# Appendix A. Sand time for the onset of dendritic electrochemical migration

## A.1 Premises and conventions

Two parallel electrodes of the same metal bound a layer of electrolyte. The cathode is the plane $x=0$ and the anode is the plane $x=L$. The electrolyte contains one cation species, the ion of the metal, with charge number $z$, and one anion species with charge number $-w$; both $z$ and $w$ are positive. Their molar concentrations are $c_\pm$, their diffusivities $D_\pm$ and their molar flux densities $\mathbf N_\pm$. The electric field is $\mathbf E$, and $f=F/RT$, where $F$ is the Faraday constant, $R$ the gas constant and $T$ the temperature. The current density $\mathbf i$ points from the anode to the cathode, so that $i_x=-j$ with $j>0$.

The derivation rests on six premises.

1. **Dilute binary electrolyte.** The salt is fully dissociated and there is no supporting electrolyte. The solution is ideal, isothermal and at rest. The diffusivities are constant, and the mobilities follow from them by the Einstein relation.
2. **Electroneutrality.** The relation $zc_+=wc_-$ holds throughout the gap. The double layers at the electrodes are assigned no thickness and no charging current.
3. **One electrode reaction.** Metal dissolves at the anode and deposits at the cathode, and these processes carry the whole current. Anions cross neither electrode, and no reaction takes place in the solution.
4. **Flat, fixed electrodes.** Concentrations and field depend on $x$ and the time $t$ alone, and the displacement of the surfaces by dissolution and deposition is left out. Section A.7 relaxes this premise.
5. **Constant current.** The cation concentration has the uniform value $c_0$ at $t=0$, and $j$ is constant for $t>0$.
6. **Onset criterion.** The onset of dendritic growth is identified with the first time $\tau$ at which the concentration at the cathode vanishes.

Sections A.2 to A.5 determine $\tau$. Sections A.6 and A.7 derive the properties of the depleted state to which premise 6 refers: the field at the cathode diverges, and a corrugation of the surface grows.

## A.2 Reduction to one diffusion equation

By premise 1 the fluxes obey the Nernst–Planck equations,

$$
\mathbf N_+=-D_+\nabla c_+ + zfD_+c_+\mathbf E,\qquad
\mathbf N_-=-D_-\nabla c_- - wfD_-c_-\mathbf E. \tag{A1}
$$

Premise 2 leaves one independent concentration. We take it to be that of the cation, $c\equiv c_+$, so that $c_-=zc/w$. The current density $\mathbf i=F(z\mathbf N_+-w\mathbf N_-)$ then becomes

$$
\mathbf i=zF\left[-(D_+-D_-)\nabla c+Sfc\,\mathbf E\right],\qquad S\equiv zD_++wD_- .
$$

Solving for the field gives

$$
\mathbf E=\frac{1}{Sfc}\left[\frac{\mathbf i}{zF}+(D_+-D_-)\nabla c\right]. \tag{A2}
$$

The first term is the ohmic field. The second is the diffusion field, which keeps ions of unequal diffusivity from separating.

We insert (A2) into the cation flux. The coefficient of $-\nabla c$ becomes

$$
D_+-\frac{zD_+(D_+-D_-)}{S}=\frac{D_+\,(wD_-+zD_-)}{S},
$$

and the coefficient of $\mathbf i/zF$ becomes $zD_+/S$. These two coefficients define the salt diffusivity $D$ and the cation transference number $t_+$:

$$
D=\frac{(z+w)D_+D_-}{zD_++wD_-},\qquad t_+=\frac{zD_+}{zD_++wD_-}. \tag{A3}
$$

The anion flux follows from $w\mathbf N_-=z\mathbf N_+-\mathbf i/F$, and the two fluxes read

$$
\mathbf N_+=-D\nabla c+\frac{t_+\mathbf i}{zF},\qquad
\mathbf N_-=-\frac{z}{w}D\nabla c-\frac{(1-t_+)\,\mathbf i}{wF}. \tag{A4}
$$

With no reaction in the solution, each species is conserved: $\partial c_\pm/\partial t=-\nabla\cdot\mathbf N_\pm$. Multiplying the cation equation by $zF$ and the anion equation by $wF$ and subtracting gives $\nabla\cdot\mathbf i=0$, because $zc_+-wc_-$ vanishes at all times. In the planar geometry $i_x$ therefore equals $-j$ at every $x$. Since $t_+$ is constant, the current term of (A4) has no divergence, and the cation balance reduces to

$$
\frac{\partial c}{\partial t}=D\nabla^2c. \tag{A5}
$$

The field has dropped out of the transport equation. Migration enters through the value of $D$ and through the boundary conditions.

## A.3 Boundary conditions

Let $\mathbf n$ be the normal of an electrode surface, pointing into the liquid. Premise 3 requires $\mathbf n\cdot\mathbf N_-=0$. By (A4) this ties the normal current, and with it the normal cation flux, to the concentration gradient:

$$
\mathbf n\cdot\mathbf N_+=\frac{\mathbf n\cdot\mathbf i}{zF}=-\frac{D}{1-t_+}\,\frac{\partial c}{\partial n}. \tag{A6}
$$

For flat electrodes with $i_x=-j$, the condition takes the same form at both ends:

$$
D\,\frac{\partial c}{\partial x}=q\quad\text{at }x=0\text{ and }x=L,\qquad q\equiv\frac{(1-t_+)\,j}{zF}. \tag{A7}
$$

Thus the cathode consumes cations at the rate $j/zF$ per unit area. The current term of (A4) delivers the fraction $t_+$ of them, and salt diffusion has to deliver the remainder $q$.

The quantity $g=D\,\partial c/\partial x$ also obeys the diffusion equation, as differentiation of (A5) shows. It is zero initially and equals $q$ on both boundaries. The maximum principle then gives $0\le g\le q$ throughout the gap. The concentration consequently does not decrease with $x$, and its lowest value lies at the cathode, where depletion occurs first.

## A.4 The half-space solution and the Sand time

We first let $L\to\infty$. Then $g(0,t)=q$, $g(x,0)=0$, and $g\to0$ far from the cathode. This problem contains no length, so we set $g=q\,\Phi(\eta)$ with $\eta=x/(2\sqrt{Dt})$. The diffusion equation becomes

$$
\Phi''+2\eta\,\Phi'=0,\qquad \Phi(0)=1,\quad\Phi(\infty)=0.
$$

One integration gives $\Phi'\propto e^{-\eta^2}$, and a second, with the two boundary values, gives $\Phi=\operatorname{erfc}\eta$.

The concentration is recovered by integrating $g/D$ inward from the undisturbed solution, where $c=c_0$:

$$
c(x,t)=c_0-\frac{q}{D}\int_x^\infty\operatorname{erfc}\frac{x'}{2\sqrt{Dt}}\,dx'
=c_0-2q\sqrt{\frac{t}{D}}\;\operatorname{ierfc}\eta. \tag{A8}
$$

Here integration by parts gives

$$
\operatorname{ierfc}\eta\equiv\int_\eta^\infty\operatorname{erfc}u\,du=\frac{e^{-\eta^2}}{\sqrt\pi}-\eta\operatorname{erfc}\eta ,
$$

a positive, decreasing function with $\operatorname{ierfc}0=1/\sqrt\pi$. At the cathode, therefore,

$$
c(0,t)=c_0-2q\sqrt{\frac{t}{\pi D}}. \tag{A9}
$$

This expression vanishes at $t=\pi Dc_0^2/4q^2$. Substituting $q$ from (A7) yields the Sand time,

$$
\boxed{\;\tau_S=\pi D\left[\frac{zFc_0}{2j\,(1-t_+)}\right]^2\;} \tag{A10}
$$

For a given electrolyte the product $j^2\tau_S$ is constant. Doubling the current density divides the Sand time by four, and doubling the concentration multiplies it by four.

The surface gradient $q/D$ and the concentration $c_0$ define a depletion length $\ell$. Equation (A3) gives $D/(1-t_+)=(1+z/w)D_+$, so that

$$
\ell\equiv\frac{Dc_0}{q}=\left(1+\frac zw\right)\frac{zFD_+c_0}{j},\qquad \tau_S=\frac{\pi\ell^2}{4D}. \tag{A11}
$$

In terms of the Sand time, the relative surface concentration (A9) is

$$
\gamma(t)\equiv\frac{c(0,t)}{c_0}=1-\sqrt{\frac{t}{\tau_S}}. \tag{A12}
$$

## A.5 Finite gap and limiting current

In a finite gap the dissolving anode resupplies salt. The gradients (A7) at the two ends are equal, so the mean concentration stays at $c_0$. The steady profile with this mean and these gradients is $c_0+(q/D)(x-L/2)$.

The difference between $c$ and the steady profile has zero gradient at both ends. It can therefore be expanded in the modes $\cos(m\pi x/L)$, which decay at the rates $m^2\pi^2D/L^2$. Its initial value, $-(q/D)(x-L/2)$, has the Fourier coefficients $4qL/(\pi^2Dm^2)$ for odd $m$ and zero for even $m$. With $\theta=Dt/L^2$,

$$
c(x,t)=c_0+\frac qD\left(x-\frac L2\right)+\frac{4qL}{\pi^2D}\sum_{m\ \mathrm{odd}}\frac{e^{-m^2\pi^2\theta}}{m^2}\cos\frac{m\pi x}{L}. \tag{A13}
$$

The steady concentration at the cathode is $c_0-qL/2D$. The limiting current density $j_L$ is defined as the value of $j$ at which it is zero:

$$
j_L=\frac{2zFDc_0}{(1-t_+)L},\qquad J\equiv\frac{j}{j_L}=\frac{L}{2\ell}. \tag{A14}
$$

At $x=0$, equation (A13) now reads

$$
\frac{c(0,t)}{c_0}=1-J\,H(\theta),\qquad H(\theta)=1-\frac{8}{\pi^2}\sum_{m\ \mathrm{odd}}\frac{e^{-m^2\pi^2\theta}}{m^2}. \tag{A15}
$$

The sum of $1/m^2$ over odd $m$ is $\pi^2/8$, so $H(0)=0$. Every exponential decreases with $\theta$, so $H$ rises strictly and tends to 1. The depletion condition

$$
H\!\left(D\tau/L^2\right)=1/J \tag{A16}
$$

therefore has one finite solution for $J>1$ and none for $J\le1$. The cathode is depleted in a finite time when $j>j_L$, or equivalently when the gap is wider than $2\ell$.

To compare $\tau$ with $\tau_S$, we write the same solution as a sum of half-space solutions centred on the electrodes and their images:

$$
c_0-c=2q\sqrt{\frac tD}\sum_{n=0}^\infty(-1)^n\left[\operatorname{ierfc}\frac{nL+x}{2\sqrt{Dt}}-\operatorname{ierfc}\frac{(n+1)L-x}{2\sqrt{Dt}}\right].
$$

Each term solves (A5) and vanishes as $t\to0$. At either electrode the series for $D\,\partial c/\partial x$ telescopes to $q\operatorname{erfc}0=q$, so (A7) is satisfied. By the uniqueness of the solution of the diffusion problem, this sum equals (A13). Setting $x=0$ and collecting equal arguments gives

$$
\frac{c(0,t)}{c_0}=1-\sqrt{\frac{t}{\tau_S}}\,\bigl[1-\Delta(t)\bigr],\qquad
\Delta(t)=2\sqrt\pi\sum_{n=1}^\infty(-1)^{n+1}\operatorname{ierfc}\frac{nL}{2\sqrt{Dt}}. \tag{A17}
$$

The series alternates and its terms decrease to zero, so its sum lies between zero and its first term. The depletion time thus satisfies

$$
\tau=\frac{\tau_S}{[1-\Delta(\tau)]^2},\qquad 0<\Delta(\tau)<2\sqrt\pi\,\operatorname{ierfc}\frac{L}{2\sqrt{D\tau}}. \tag{A18}
$$

The Sand time is hence a lower bound on the depletion time in a finite gap. As $J\to\infty$, equation (A16) forces $D\tau/L^2\to0$, so that $\Delta\to0$ and $\tau\to\tau_S$. As $J$ decreases to 1, the same equation gives $\tau\to\infty$. Equation (A10) is the depletion time under premises 1 to 5 in the limit $j\gg j_L$, and (A16) gives it for any $j>j_L$.

The reduced current $J$ alone fixes the depletion time in units of $L^2/D$, and the figure compares the root of (A16) with the Sand time, which in these units is $\pi/(4J)^2$. The finite-gap time diverges as $J$ decreases to 1, but it approaches the Sand time rapidly from above as $J$ increases. At $J$ = 1.85, the value for the model bath of Section A.8, it exceeds $\tau_S$ by only 0.46 %.

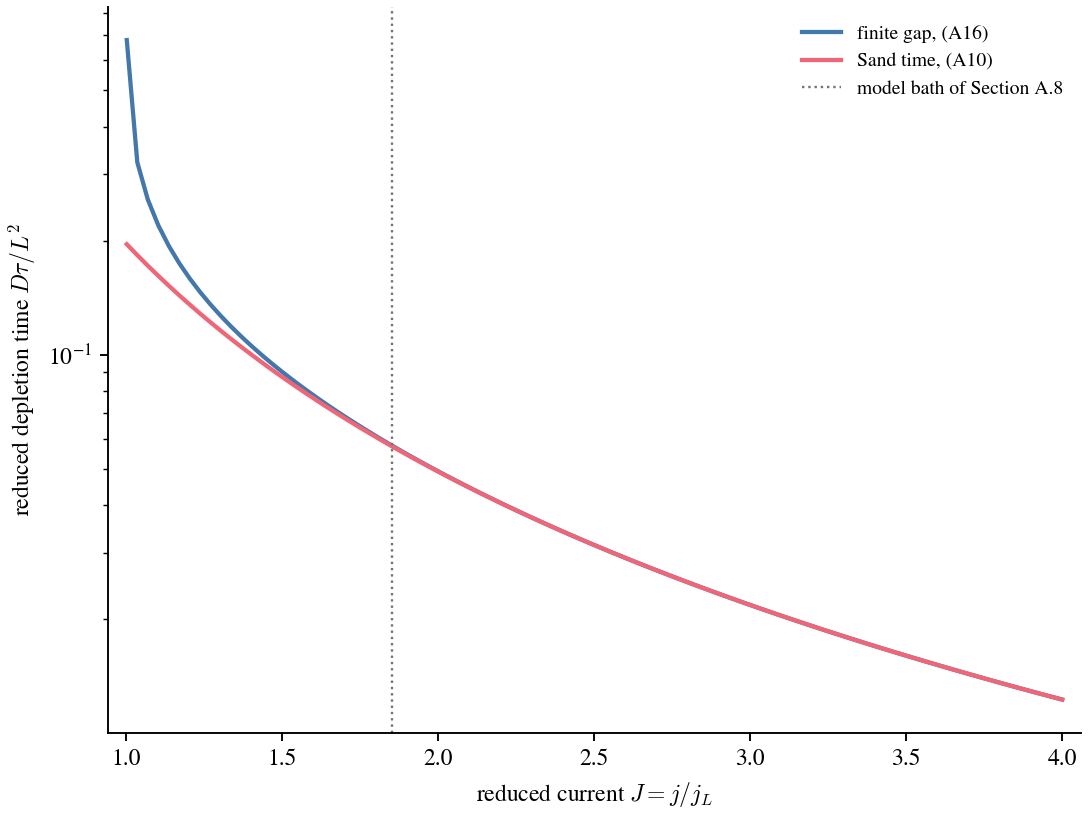

## A.6 Field and space charge at the cathode

The anion flux vanishes at the cathode, so anion diffusion and migration balance there. Equation (A1) then gives $E_x=-(\partial c/\partial x)/(wfc)$. For the half-space solution, with (A7) and (A11),

$$
E_x(0,t)=-\frac{RT}{wF\ell}\,\frac{1}{\gamma(t)}. \tag{A19}
$$

The field diverges as $t\to\tau_S$. For $t>\tau_S$, equation (A12) gives a negative concentration. No state that satisfies premises 1 to 5 can therefore carry the current beyond the depletion time.

The field also provides a consistency condition for premise 2. By Gauss's law it implies a charge density $\rho=\epsilon\,\partial E_x/\partial x$, where $\epsilon$ is the permittivity of the solution, taken as constant. Electroneutrality requires the ratio $\chi=\rho/(zFc)$ to be small in magnitude. Differentiating (A2) at constant current gives

$$
\frac{\partial E_x}{\partial x}=-\frac{E_x}{c}\frac{\partial c}{\partial x}+\frac{D_+-D_-}{Sfc}\frac{\partial^2c}{\partial x^2}.
$$

At the cathode, (A8) gives $\partial c/\partial x=c_0/\ell$ and

$$
\frac{\partial^2c}{\partial x^2}=-\frac{c_0}{\ell\sqrt{\pi Dt}}=-\frac{2c_0}{\pi\ell^2(1-\gamma)},
$$

where the last form uses (A11) and (A12). Inserting these derivatives and (A19), we obtain

$$
\chi=\left(\frac{\gamma_*}{\gamma}\right)^3\left[1-\frac{2w(D_+-D_-)}{\pi S}\,\frac{\gamma}{1-\gamma}\right],\qquad
\gamma_*\equiv\left(\frac{\epsilon RT}{zwF^2c_0\ell^2}\right)^{1/3}. \tag{A20}
$$

The bracket tends to 1 as $\gamma\to0$. For $\gamma_*\ll1$, the ratio $\chi$ therefore rises to unity when the surface concentration has fallen to about $\gamma_*c_0$. By (A12) this happens at

$$
t_*=(1-\gamma_*)^2\,\tau_S, \tag{A21}
$$

which precedes $\tau_S$ by a fraction of about $2\gamma_*$. In the half-space, the condition $\gamma_*\ll1$ thus places the build-up of space charge at the Sand time, to within that fraction.

## A.7 Instability of the depleted surface

Let $\Omega$ be the molar volume of the metal, deposited as a compact layer. By (A6), the surface advances along its normal at the speed

$$
v_n=\frac{\Omega D}{1-t_+}\,\frac{\partial c}{\partial n}. \tag{A22}
$$

For a flat surface this is $v=\Omega j/zF$. By (A11), the thickness deposited up to the Sand time satisfies

$$
\frac{v\tau_S}{\ell}=\frac{\pi\,\Omega c_0}{4(1-t_+)}. \tag{A23}
$$

The fixed boundary of premise 4 is consistent with the solution when this ratio is small.

At the moment of depletion, we give the surface a corrugation $x=a\cos ky$, where $y$ is a coordinate along the electrode, $x$ is measured from the mean surface and $ka\ll1$. Three further premises define the stability problem. First, deposition is limited by transport, so that $c=0$ on the whole corrugated surface; surface energy is left out. Second, $k\ell\gg1$, so that the unperturbed profile is linear, $c=Gx$ with $G=q/D$, over the distance $1/k$. Third, the amplitude changes slowly compared with the diffusive rate $Dk^2$, so that (A5) reduces to Laplace's equation for the perturbation.

The harmonic perturbation that decays into the liquid is proportional to $e^{-kx}\cos ky$. Its amplitude is fixed by requiring $c=0$ at $x=a\cos ky$ to first order in $a$:

$$
c=G\left(x-a\,e^{-kx}\cos ky\right).
$$

The slope of the surface and $\partial c/\partial y$ are both of first order, so their product does not contribute to the normal derivative at this order. On the surface, then,

$$
\frac{\partial c}{\partial n}=G\,(1+ka\cos ky).
$$

By (A22), crests advance faster than the mean surface and troughs more slowly. Equating $v_n$ to $v+(da/dt)\cos ky$ gives the instantaneous growth rate

$$
\sigma\equiv\frac1a\frac{da}{dt}=vk=\frac{\Omega j}{zF}\,k>0. \tag{A24}
$$

The third premise amounts to $\sigma/Dk^2=v/Dk\ll1$. Within this range every corrugation of the depleted surface grows, and shorter wavelengths grow faster. The onset time of premise 6 is thus both the end of planar, neutral transport at constant current and a time at which the flat deposit amplifies its protrusions.

## A.8 Numerical illustration

Consider a model copper plating bath containing Cu²⁺ ($z=2$) at $c_0$ = 0.10 mol/L and $T$ = 300 K, driven at $j$ = 200 mA/cm². The following are assumed parameters of the model, and the results below are the model's:

- an anion of charge number $-w$ with $w$ = 2, and no supporting electrolyte;
- ionic diffusivities $D_+$ = 700 µm²/s and $D_-$ = 1000 µm²/s;
- an electrode gap $L$ = 50 µm;
- a relative permittivity of 80 and a molar volume of the deposit $\Omega$ = 7 cm³/mol;
- a corrugation of wavelength $2\pi/k$ = 1 µm.

Equation (A3) gives $D$ = 824 µm²/s and $t_+$ = 0.412. The depletion length (A11) is $\ell$ = 13.5 µm, so depletion at this current requires a gap wider than 27.0 µm. For the assumed gap, (A14) gives $j_L$ = 108 mA/cm² and $J$ = 1.85. The current exceeds the limiting value, and the Sand time (A10) is

**$\tau_S$ = 0.174 s.**

The root of the finite-gap condition (A16) is $\tau$ = 0.175 s, longer than $\tau_S$ by 0.46 %. The same excess follows from (A18), with $\Delta(\tau)$ = 0.0023.

The surface gradient (A7) does not depend on $L$, so (A19) holds in the finite gap with $\gamma=c(0,t)/c_0$ taken from (A15). The field at the cathode starts at a magnitude of 9.57 V/cm. Equation (A20) gives $\gamma_*$ = 0.0014. By (A15), the surface concentration lies below $\gamma_*c_0$ during the last 0.28 % of the depletion time $\tau$. When it has fallen to $\gamma_*c_0$, the space charge at the cathode is comparable with the cation charge and the field has reached 7000 V/cm.

The flat deposit grows at $v$ = 72.5 nm/s and is 12.6 nm thick at $\tau_S$, a fraction 9.3 × 10⁻⁴ of the depletion length. For the assumed corrugation, $k\ell$ = 85 and $v/Dk$ = 1.4 × 10⁻⁵, so the conditions of Section A.7 on the wavelength and on the rate are met. The model bath therefore reaches the onset of dendritic growth 0.17 s after the current is switched on, and at that moment the corrugation grows at the rate $\sigma$ = 0.46 s⁻¹.